# Opacity broadening of a Gaussian transition array

## Two levels and one ray

**Student:** If I lengthen a plasma column at fixed density and temperature, every ion keeps its spectrum. I should get more of the same light. Why would the emitted feature become wider?

**Lecturer:** Because the added ions also absorb, and they absorb most where they emit most. Two levels and one ray are enough to show it. Give a model ion a lower level 1 and an upper level 2, of equal statistical weight and separated by $E_0$. The premises are these.

1. The plasma is steady and uniform along a ray of length $L$. The level densities are prescribed, with $n_2/n_1=e^{-E_0/k_BT}$, and the radiation does not change them.
2. No light enters from behind. There is no scattering, refraction or continuum absorption.
3. One cross-section serves for absorption and emission. It represents the transition array by a Gaussian in the detuning $x=E-E_0$ of the photon energy, with standard deviation $s$ and area $A$:

$$\sigma(x)=\frac{A}{\sqrt{2\pi}\,s}\,e^{-x^2/2s^2}.$$

4. The factor that converts the mean photon number $N$ of a mode into radiance per unit photon energy is taken at the centre, $I=2E_0^3N/(h^3c^2)$, and $x$ runs over the whole real axis.

By the last premise, $I$ and $N$ have the same spectral shape.

**Student:** You have not mentioned stimulated emission.

**Lecturer:** It enters the balance for each mode. Emission is proportional to $n_2(N+1)$, where $N$ gives the stimulated part and 1 the spontaneous part. Absorption is proportional to $n_1N$. Along the ray,

$$\frac{dN}{dz}=\sigma(x)\,[\,n_2(N+1)-n_1N\,]=\sigma(x)(n_1-n_2)(S-N),$$

with the source function

$$S=\frac{n_2}{n_1-n_2}=\frac{1}{e^{E_0/k_BT}-1}.$$

The cross-section has cancelled from $S$, so every mode relaxes towards the same value. Starting from $N=0$ at $z=0$, the light that leaves at $z=L$ is

$$N(x)=S\left[1-e^{-\tau(x)}\right],\qquad \tau(x)=\tau_0\,e^{-x^2/2s^2},\tag{1}$$

$$\tau_0=\frac{(n_1-n_2)AL}{\sqrt{2\pi}\,s}.\tag{2}$$

For $\tau_0\to0$, equation (1) becomes $N=S\tau(x)$. That is your "more of the same light", with the full width at half maximum (FWHM)

$$\Delta_0=2s\sqrt{2\ln2}.$$

## Two modes

**Student:** But the modes in (1) are independent. No photon is moved from the centre to the wings, so I still see nothing that broadens.

**Lecturer:** A width compares the wing with the centre, so follow two modes. Put one at $x=0$ and the other where the optical depth is a fraction $q$ of its peak value, at $x=s\sqrt{2\ln(1/q)}$. Their ratio of brightness is

$$\rho(q)=\frac{1-e^{-q\tau_0}}{1-e^{-\tau_0}}.$$

First take $q=1/2$, the half-maximum point of the thin spectrum. The denominator is a difference of two squares, and

$$\rho(1/2)=\frac{1}{1+e^{-\tau_0/2}}.$$

This rises from $1/2$ towards 1 as the column grows. The central mode approaches $S$ first and the other catches up. Since (1) is even in $x$ and falls with $|x|$, the half-maximum point must have moved outwards.

**Student:** That says it moves. Can you find where it is without a computer?

**Lecturer:** Take $q=1/3$ and ask at which depth this mode is half as bright as the centre. With $u=e^{-\tau_0/3}$,

$$\rho(1/3)=\frac{1-u}{1-u^3}=\frac{1}{1+u+u^2}=\frac12 .$$

So $u^2+u=1$, whose positive root is $u=(\sqrt5-1)/2$. The depth is $\tau_0=3\ln[(1+\sqrt5)/2]$ = 1.444. At that depth the FWHM is $2s\sqrt{2\ln3}$, which is 1.259 times the thin width.

**Student:** You chose $q$ to get a quadratic. What about an arbitrary depth?

**Lecturer:** Fix $\tau_0$ and solve for the second mode instead. Call its optical depth $\tau_h=q\tau_0$. The condition $\rho=1/2$ reads $1-e^{-\tau_h}=\tfrac12(1-e^{-\tau_0})$, so

$$e^{-\tau_h}=\frac{1+e^{-\tau_0}}{2},\qquad \tau_h=\ln\frac{2}{1+e^{-\tau_0}}.\tag{3}$$

The Gaussian reaches this depth at $x=\pm s\sqrt{2\ln(\tau_0/\tau_h)}$. The FWHM is therefore

$$\boxed{\;\Delta=2s\sqrt{2\ln\frac{\tau_0}{\ln\left[2/(1+e^{-\tau_0})\right]}}\;}\tag{4}$$

Check it against the quadratic. There $u^3=2u-1$, so $(1+u^3)/2=u$. Equation (3) gives $\tau_h=-\ln u=\tau_0/3$, and (4) returns $2s\sqrt{2\ln3}$.

## How fast the width grows

**Student:** For small $\tau_0$ the fraction in (4) tends to zero over zero. Does it recover the thin width?

**Lecturer:** Expand (3): $\tau_h=\tau_0/2-\tau_0^2/8+\dots$ Then $\ln(\tau_0/\tau_h)=\ln2+\tau_0/4+\dots$, and

$$\Delta=\Delta_0\left[1+\frac{\tau_0}{8\ln2}+O(\tau_0^2)\right].$$

The growth continues at every depth. The function $\tau_h(\tau_0)$ starts at zero, and its slope $1/(1+e^{\tau_0})$ decreases. It is thus concave, $\tau_h/\tau_0$ falls, and $\Delta$ rises.

**Student:** Now I object from the other side. In a very long column every mode reaches $S$. There should be a flat spectrum and no width at all.

**Lecturer:** Each fixed mode reaches $S$, but at any finite $\tau_0$ there are modes far enough out to be thin. The spectrum has a flat top between two edges. For $\tau_0\to\infty$, equation (3) gives $\tau_h\to\ln2$: the edges sit where the column transmits one half. Hence

$$\Delta\simeq2s\sqrt{2\ln\frac{\tau_0}{\ln2}},\qquad \lim_{\tau_0\to\infty}\frac{\Delta}{\sqrt{\ln\tau_0}}=2\sqrt2\,s.\tag{5}$$

The width has no upper bound, but it grows as the square root of a logarithm. By (4), a width $m\Delta_0$ requires $\tau_0/\tau_h=2^{m^2}$. Doubling the thin width takes $\tau_0$ = 11.1, and tripling it takes $\tau_0$ = 355. Meanwhile the peak, $S(1-e^{-\tau_0})$, stays below $S$.

## Light inside a band

**Student:** Every mode still gets brighter with length. If my mirrors accept a band around the centre, why should I mind the broadening?

**Lecturer:** Count the light inside and outside it. Let the band be $|x|\le b$, and define

$$W_b=\int_{-b}^{b}\left[1-e^{-\tau(x)}\right]dx .$$

Write $W$ for the same integral over all $x$. Both are energies; multiplied by $2E_0^3S/(h^3c^2)$ they give the in-band and total radiances. Expand the exponential in powers of $\tau$. The series converges absolutely and each term is a Gaussian, so

$$W_b=\sqrt{2\pi}\,s\sum_{k=1}^{\infty}\frac{(-1)^{k+1}\tau_0^k}{k!\,\sqrt k}\;\operatorname{erf}\!\left(\frac{b\sqrt k}{\sqrt2\,s}\right).\tag{6}$$

For $W$, replace the error function by 1. In the thin limit the first term gives the in-band fraction $\eta=W_b/W$ as $\eta_0=\operatorname{erf}[b/(\sqrt2\,s)]$.

Within the band the integrand lies between its values at the edge and at the centre:

$$2b\left[1-e^{-\tau(b)}\right]\le W_b\le2b\left[1-e^{-\tau_0}\right].$$

So $W_b$ saturates at $2b$. The total does not saturate. All modes within the FWHM have at least half the peak brightness, which gives $W\ge\tfrac12\Delta\,(1-e^{-\tau_0})$. Therefore $\eta\to0$ as $\tau_0\to\infty$.

**Student:** The fraction could still pass through a maximum on the way.

**Lecturer:** Look at the relative gain of one mode:

$$\frac{\partial\ln(1-e^{-\tau})}{\partial\ln\tau_0}=\frac{\tau}{e^{\tau}-1}.$$

This decreases with $\tau$, because $(e^\tau-1)/\tau=1+\tau/2+\dots$ has positive coefficients. Every mode inside the band is deeper than every mode outside, so its relative gain is smaller. The in-band sum then gains relatively less than the out-of-band sum, and $\eta$ falls at every depth.

## Numbers for a model pinch

**Student:** Does a column of reasonable size get deep enough for this to matter?

**Lecturer:** Take a model pinch column for a tin-type source. All its parameters are assumed, and the results are the model's. The centre wavelength is 13.5 nm, so $E_0$ = 91.8 eV. The array has $s$ = 2 eV and absorption oscillator strength $f$ = 1. The ion density $n=n_1+n_2$ is 1.0 × 10¹⁹ cm⁻³, the thermal energy $k_BT$ is 30 eV, and the path is 0.5 mm. The full band $2b$ is 2 percent of $E_0$, so $b$ = 0.918 eV.

The standard relation between oscillator strength and integrated cross-section, in SI units, and the population ratio give

$$A=\frac{e^2hf}{4\varepsilon_0m_ec},\qquad n_1-n_2=n\tanh\frac{E_0}{2k_BT},$$

where $e$ in $A$ is the elementary charge. The peak cross-section is 2.19 × 10⁻¹⁷ cm², and (2) gives $\tau_0$ = 9.97.

The thin width is 4.71 eV. Equation (4) gives an emitted width of 9.24 eV, with half-maximum points at 12.85 and 14.21 nm. The case we solved by the quadratic corresponds to a path of 0.0724 mm and a width of 5.93 eV.

The source function is $S$ = 0.0491, which limits the in-band radiance to 3.52 × 10¹² W m⁻² sr⁻¹. The in-band fraction has dropped from $\eta_0$ = 0.354 to 0.196. Changing the path with everything else fixed gives this table.

| $\tau_0$ | Peak $N(0)/S$ | $\Delta$ (eV) | $\Delta/\Delta_0$ | Band filling $W_b/2b$ | $\eta$ |
|---|---|---|---|---|---|
| 0.1 | 0.09516 | 4.79 | 1.02 | 0.09207 | 0.349 |
| 1 | 0.63212 | 5.57 | 1.18 | 0.61920 | 0.313 |
| 10 | 0.99995 | 9.24 | 1.96 | 0.99993 | 0.196 |
| 100 | 1.00000 | 12.6 | 2.68 | 1.00000 | 0.144 |
| 1000 | 1.00000 | 15.3 | 3.24 | 1.00000 | 0.119 |

Going from the third row to the fourth makes the column ten times longer. The in-band radiance gains 0.0067 percent, while the total gains 36 percent.

The plot below shows the spectrum (1), in units of $S$, for the five depths of the table at fixed $s$ = 2 eV, with the band edges marked at $x=\pm b$. Up to $\tau_0$ = 1 the feature mainly grows in height, and by $\tau_0$ = 10 it has practically reached $S$ across the band. A longer column then only widens the flat top, so nearly all the added light falls outside the band.

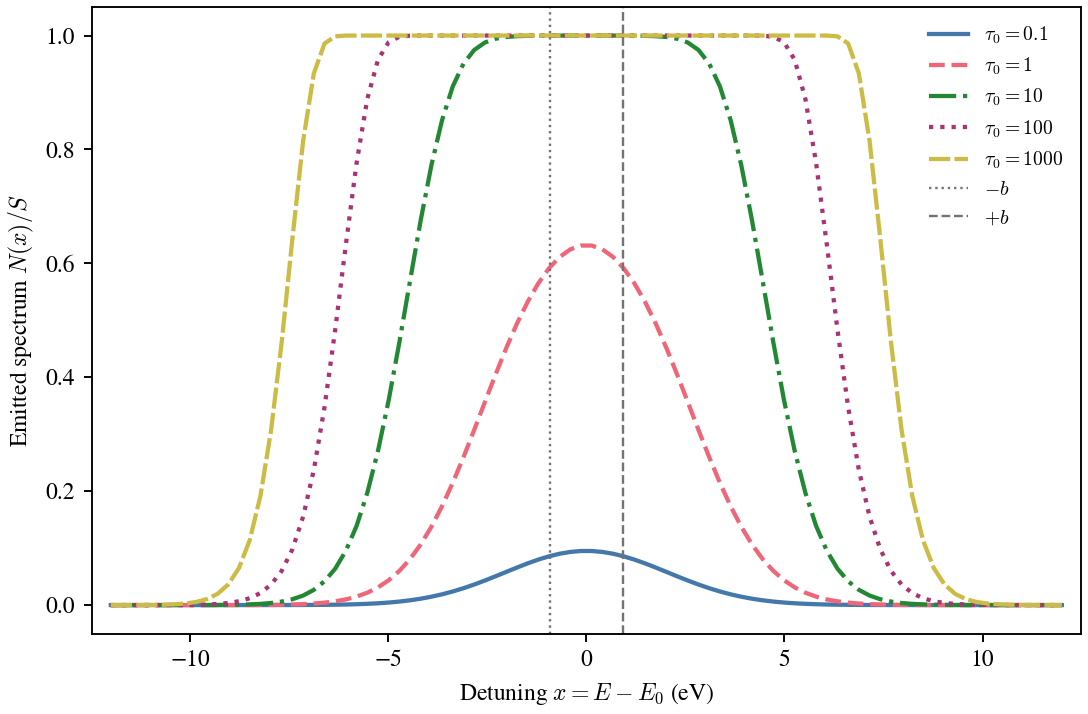

## The general statement

**Student:** An array has many lines. Why should I trust two levels?

**Lecturer:** Take any number of lower states, each with density $n_1$, and upper states, each with density $n_2$. Every line adds a term $\sigma_{ij}(x)[n_2(N+1)-n_1N]$ to the balance. Their sum is our equation with $\sigma=\sum_{ij}\sigma_{ij}$ and the same $S$.

More generally, let $\kappa(x,z)$ be the net absorption coefficient in $dN/dz=\kappa(S-N)$. If $S$ is independent of position, using optical depth as the variable gives $N=S(1-e^{-\tau})$ with $\tau(x)=\int_0^L\kappa\,dz$. If $S$ is also independent of $x$, equation (3) follows, since its derivation used no line shape. The two-level model and the many-line slab then have the same spectrum whenever they share $S$ and $\tau(x)$.

**Student:** Then any array with standard deviation $s$ obeys (4)?

**Lecturer:** No. The step from (3) to (4) inverted a Gaussian. A rectangular profile of full width $2\sqrt3\,s$ has the same standard deviation, and its emitted width stays $2\sqrt3\,s$ at every depth.

A Lorentzian, $\tau=\tau_0/(1+x^2/\gamma^2)$, behaves differently again. Setting it equal to $\tau_h$ gives

$$\Delta_L=2\gamma\sqrt{\frac{\tau_0}{\tau_h}-1},$$

which grows as $\sqrt{\tau_0}$ at large depth. Give it our thin width, $2\gamma=\Delta_0$, and the peak depth of our pinch. It emits a feature 17.2 eV wide, against 9.24 eV for the Gaussian.

**Student:** So the saturation and the law for the width rest on different premises.

**Lecturer:** Yes. For a steady, non-scattering slab, unlit from behind and viewed along one ray, a source function that is constant in position and across the feature makes the peak saturate as $S(1-e^{-\tau_0})$ and puts the half maximum at the depth (3). If the optical depth is also Gaussian in photon energy, the FWHM is (4), and it grows as $\sqrt{\ln\tau_0}$ at large depth.